\section*{Topological index of the modified nodal equations}

\subsection*{1. Premises and claim}

A circuit is a connected graph with one node chosen as ground. Its branches are resistors, inductors, capacitors, independent voltage sources and independent current sources, and no branch joins a node to itself. Resistances and capacitances are constant and positive. The inductance matrix $L$ is constant, symmetric and positive definite, so coupled inductors are allowed. The source waveforms are smooth functions of time.

A \emph{loop} is a closed path that repeats neither a branch nor an intermediate node. A \emph{cutset} is a minimal set of branches whose removal disconnects the graph. The topology is called \emph{solvable} if there is no loop made of voltage sources alone and no cutset made of current sources alone. Two further names are needed:
\begin{itemize}
\item a \emph{CV loop} consists of capacitors and voltage sources and contains at least one voltage source;
\item an \emph{LI cutset} consists of inductors, or of inductors and current sources.
\end{itemize}

\textbf{Theorem.} For a solvable topology, the modified nodal equations have differentiation index at most 1 if the circuit has neither a CV loop nor an LI cutset. Otherwise their index is 2.

\subsection*{2. The equations}

Give each branch a direction. The reduced incidence matrix $A$ has one row for each node except ground and one column for each branch. An entry is $+1$ if the branch leaves the node, $-1$ if it enters the node, and 0 otherwise. Sort the columns by element type into $A_R,A_L,A_C,A_V,A_I$. With node voltages $e$ measured from ground, the branch voltages are $A^Te$, and Kirchhoff's current law says that the branch currents $i$ satisfy $Ai=0$.

Let $G$ and $C$ be the diagonal matrices of conductances and capacitances. Resistor currents are $GA_R^Te$ and capacitor currents are $CA_C^Te'$, where a prime denotes a time derivative. Inductor currents $i_L$ and voltage-source currents $i_V$ remain as unknowns. Hence
\begin{equation}
\begin{aligned}
A_CCA_C^Te'+A_RGA_R^Te+A_Li_L+A_Vi_V&=-A_Ii_s(t),\\
Li_L'-A_L^Te&=0,\\
-A_V^Te&=-v_s(t).
\end{aligned}
\end{equation}
The last line carries a minus sign on both sides, which will pay off shortly. With $x=(e,i_L,i_V)$ the system reads
\begin{equation}
Ex'+Fx=s(t),
\end{equation}
\begin{equation}
E=\begin{pmatrix}A_CCA_C^T&0&0\\0&L&0\\0&0&0\end{pmatrix},\qquad
F=\begin{pmatrix}A_RGA_R^T&A_L&A_V\\-A_L^T&0&0\\-A_V^T&0&0\end{pmatrix}.
\end{equation}

\textbf{Predict.} What is left of $x^TFx$ when the products are written out?

The terms $e^TA_Li_L$ and $-i_L^TA_L^Te$ cancel, and so do the two terms with $A_V$. What remains is the power dissipated in the resistors:
\begin{equation}
x^TFx=(A_R^Te)^TG(A_R^Te)\ge 0 .
\end{equation}
Also $E=E^T$ and $x^TEx\ge0$, since $C$ and $L$ are positive definite. Both $E$ and $F+F^T$ are therefore symmetric and positive semidefinite. Such a matrix $S$ can be written $S=R^TR$, so $p^TSp=|Rp|^2=0$ implies $Rp=0$ and then $Sp=0$. This gives two tools:
\begin{equation}
p^TEp=0\Rightarrow Ep=0,\qquad p^TFp=0\Rightarrow F^Tp=-Fp .
\end{equation}

\subsection*{3. What the index asks}

Take a solution and fix an instant $t$, so that $x$ is known. Write down the system together with its first $\nu$ time derivatives:
\begin{equation}
Ex'=s-Fx,\quad Ex''+Fx'=s',\quad Ex'''+Fx''=s'',\ \dots
\end{equation}
Read these as linear algebraic equations for $x',x'',\dots$. The \emph{differentiation index} is the smallest $\nu\ge0$ for which they determine $x'$ uniquely.

\textbf{Predict.} How can uniqueness be tested without knowing the sources?

Subtract two candidate answers. Let $p,q,r$ be the differences in $x',x'',x'''$. The known terms drop out, which leaves
\begin{align}
Ep&=0, \tag{a}\\
Eq+Fp&=0, \tag{b}\\
Er+Fq&=0. \tag{c}
\end{align}
The index is at most 0 if (a) forces $p=0$, at most 1 if (a) and (b) together do so, and at most 2 if (a), (b) and (c) do so. The theorem has become a question about three homogeneous equations.

\subsection*{4. Two facts about graphs}

\textbf{Fact 1, cutsets.} Let $A_K$ hold the columns of a set $K$ of kept branches. A nonzero $y$ with $A_K^Ty=0$ exists if and only if the branches outside $K$ contain a cutset.

Interpret $y$ as node voltages, with zero at ground. The equation $A_K^Ty=0$ says that each kept branch has equal voltages at its two ends. So $y$ is constant on every connected piece formed by the kept branches, and zero on the piece that contains ground. A nonzero $y$ exists exactly when there is another piece, that is, when removing the branches outside $K$ disconnects the graph. A removed set disconnects the graph exactly when it contains a minimal disconnecting set: removing further branches cannot reconnect anything.

\textbf{Fact 2, loops.} A solution of $A_Vw+A_Cz=0$ with $w\ne0$ exists if and only if there is a loop of voltage sources and capacitors containing a voltage source.

\textbf{Predict.} The vectors $w$ and $z$ are currents that obey the current law with no other branch taking part. Why must such a current close on itself?

Choose a voltage source $b$ with nonzero current and point every current-carrying branch along its actual flow. Let $S$ be the set of nodes that can be reached from the head of $b$ by following the flow. No flow leaves $S$, because its far end would also belong to $S$. If the tail of $b$ were outside $S$, then $b$ would bring a positive current into $S$ with nothing leaving. This contradicts the current law summed over $S$. (The law holds at ground too, since each branch current leaves one node and enters another.) So a path leads from the head of $b$ to its tail; shortened until no node repeats, it forms a loop with $b$. Conversely, a unit current sent around a given loop solves the equation with $w\neq0$.

The same argument without capacitors shows that $A_Vw=0$ has a nonzero solution exactly when there is a loop of voltage sources.

\subsection*{5. What solvability provides}

Suppose that $Ep=0$ and $Fp=0$ for $p=(y,j,w)$. From $p^TEp=0$ follow $A_C^Ty=0$ and $j=0$. From $p^TFp=0$ follows $A_R^Ty=0$. The rows of $Fp=0$ then become
\begin{equation}
A_Vw=0,\qquad A_L^Ty=0,\qquad A_V^Ty=0 .
\end{equation}
Thus $y$ is annihilated by the transposed incidence columns of every branch that is not a current source. There is no cutset of current sources, so Fact 1 gives $y=0$. There is no loop of voltage sources, so $w=0$. Hence
\begin{equation}
Ep=0\ \text{and}\ Fp=0\quad\Rightarrow\quad p=0 .
\end{equation}

This also ensures that solutions exist. If $(\lambda E+F)p=0$ for some $\lambda>0$, then $\lambda p^TEp+p^TFp=0$. Both terms are nonnegative, so both vanish; then $Ep=0$, hence $Fp=0$, and $p=0$. The pencil $\lambda E+F$ is therefore regular, and Weierstrass's theorem on regular pencils supplies solutions for smooth sources.

\subsection*{6. The index is at most 2}

Assume (a), (b) and (c).

\textbf{Predict.} Which vector should multiply (b) from the left, so that the unknown $q$ disappears?

Take $p^T$. Because $E$ is symmetric, $p^TEq=(Ep)^Tq=0$, and (b) leaves $p^TFp=0$. The second tool gives $F^Tp=-Fp$.

Now multiply (c) by $p^T$. The term $p^TEr$ vanishes for the same reason, so $p^TFq=0$. On the other hand,
\begin{equation}
p^TFq=(F^Tp)^Tq=-(Fp)^Tq=(Eq)^Tq=q^TEq ,
\end{equation}
where the third equality uses (b). Therefore $q^TEq=0$, and the first tool gives $Eq=0$. Equation (b) then reduces to $Fp=0$. Together with $Ep=0$ this yields $p=0$ by Section 5. Two differentiations suffice for every circuit that meets the premises.

\subsection*{7. When one differentiation suffices}

Now keep (a) and (b) alone and look for a nonzero $p=(y,j,w)$. As before, (a) gives $A_C^Ty=0$ and $j=0$. Multiplying (b) by $p^T$ gives $p^TFp=0$, hence $A_R^Ty=0$. The third row of (b) is $A_V^Ty=0$. Let $q_e$ be the node-voltage part of $q$. The first row is
\begin{equation}
A_Vw+A_CCA_C^Tq_e=0 .
\end{equation}

\textbf{Predict.} Two separate ways to obtain $p\ne0$ are now visible. Which circuit structure belongs to each?

\textbf{Case $y\ne0$.} The vector $y$ satisfies $A_C^Ty=A_R^Ty=A_V^Ty=0$. By Fact 1, the remaining branches, inductors and current sources, contain a cutset. It is not made of current sources alone, so it is an LI cutset. Conversely, an LI cutset supplies such a $y\ne0$. Then $p=(y,0,0)$ and $q=(0,L^{-1}A_L^Ty,0)$ satisfy (a) and (b).

\textbf{Case $w\ne0$.} With $z=CA_C^Tq_e$ the first row reads $A_Vw+A_Cz=0$, and Fact 2 gives a CV loop. Conversely, a CV loop supplies $w\ne0$ and some $z$ with $A_Vw=-A_Cz$. A vector $q_e$ with $A_CCA_C^Tq_e=A_Cz$ is still needed. The symmetric matrix $A_CCA_C^T$ has the kernel of $A_C^T$. Its range is the orthogonal complement of that kernel, which is the range of $A_C$. So $q_e$ exists, and $p=(0,0,w)$ with $q=(q_e,0,0)$ satisfies (a) and (b).

If neither structure is present, $y=0$ and $w=0$, so $p=0$ and the index is at most 1. If either is present, one differentiation leaves $x'$ undetermined. The same $p$ satisfies (a), so zero differentiations do not suffice either. By Section 6 the index is then 2. This proves the theorem.

\textbf{Check yourself.} A voltage source $v_s$ lies directly across a capacitor $C$. What is its current?

The equations are $Ce'+i_V=0$ and $e=v_s$, so $i_V=-Cv_s'$. The CV loop turns a source derivative into an unknown.

\subsection*{8. A star of three inductors}

Consider a model package network. Uncoupled inductors $L_1,L_2,L_3$ run from nodes 1, 2, 3 to a star node 4. A voltage source $v_s$ holds node 1 relative to ground. Nodes 2 and 3 each have a capacitor and a resistor to ground. A load, modelled as an independent current source, draws $J(t)$ from node 4 to ground. Node 4 has no capacitor.

\textbf{Predict.} What is the index?

Removing the three inductors and the load isolates node 4, and putting any one of these branches back reconnects it. They form an LI cutset. The topology is solvable: the single voltage source closes no loop by itself, and removing the single current source leaves the graph connected. The index is 2.

The mechanism can be followed by hand. With inductor currents $i_k$ directed towards the star,
\begin{equation}
i_1+i_2+i_3=J,\qquad L_ki_k'=e_k-e_4 .
\end{equation}
The current law at node 4 does not contain $e_4$. Differentiate it once and insert the inductor equations:
\begin{equation}
\sum_{k=1}^3\frac{e_k-e_4}{L_k}=J'
\quad\Rightarrow\quad
e_4=\frac{1}{\Gamma}\left(\sum_{k=1}^3\frac{e_k}{L_k}-J'\right),\qquad
\Gamma=\sum_{k=1}^3\frac1{L_k}.
\end{equation}
One differentiation yields $e_4$; a second is needed for $e_4'$. The star voltage is a weighted mean of the terminal voltages minus $J'/\Gamma$.

\textbf{Predict.} Backward Euler replaces $i_k'$ by a difference quotient. What happens if the stored currents miss the current law by a small amount $\delta$?

Let $h$ be the time step and let superscripts count steps. Then
\begin{equation}
L_k\frac{i_k^n-i_k^{n-1}}{h}=e_k^n-e_4^n,\qquad \sum_k i_k^n=J^n .
\end{equation}
Divide the first equation by $L_k$, sum over $k$ and insert $\sum_k i_k^{n-1}=J^{n-1}+\delta$:
\begin{equation}
e_4^n=\frac1\Gamma\left(\sum_k\frac{e_k^n}{L_k}-\frac{J^n-J^{n-1}}{h}+\frac{\delta}{h}\right).
\end{equation}
At fixed terminal voltages $e_k^n$, the imbalance shifts the star voltage by $\delta/(h\Gamma)$. A shorter step makes this shift larger.

\subsection*{9. Numerical illustration}

Let the model inductances have the assumed values $L_1=$ 1 nH, $L_2=$ 2 nH and $L_3=$ 4 nH. At the chosen instant $e_1=v_s=$ 1 V, $e_2=$ 0.98 V and $e_3=$ 0.97 V. The load current rises linearly at 0.05 A/ns, and the inductor currents add up to $J$.

First, $1/\Gamma=$ 0.571 nH. The weighted mean of the terminal voltages is 0.9900 V, and the ramp lowers the star by $J'/\Gamma=$ 28.6 mV. Hence
\[
e_4=\text{0.9614 V}.
\]

Now let a backward Euler step of 10 ps end at these same terminal voltages, starting from stored currents whose sum is too large by $\delta=$ 0.01 mA. The computed star voltage is higher by $\delta/(h\Gamma)=$ 0.571 mV. With half the step and the same $\delta$, the shift is 1.14 mV.

The upward shift $\delta/(h\Gamma)$ of the computed star voltage is plotted against the time step $h$, with the terminal voltages, the three inductances and $\delta=$ 0.01 mA held fixed. It grows in inverse proportion to the step, and at $h=\delta/J'=$ 0.2 ps it is as large as the drop $J'/\Gamma$ caused by the load ramp, marked by the horizontal line.

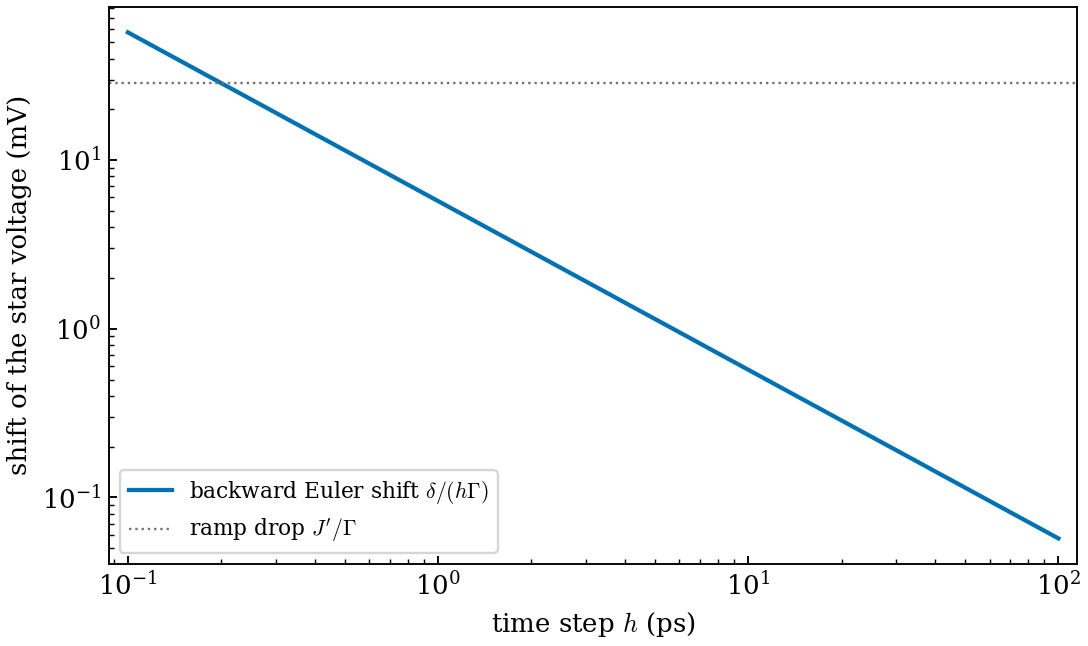

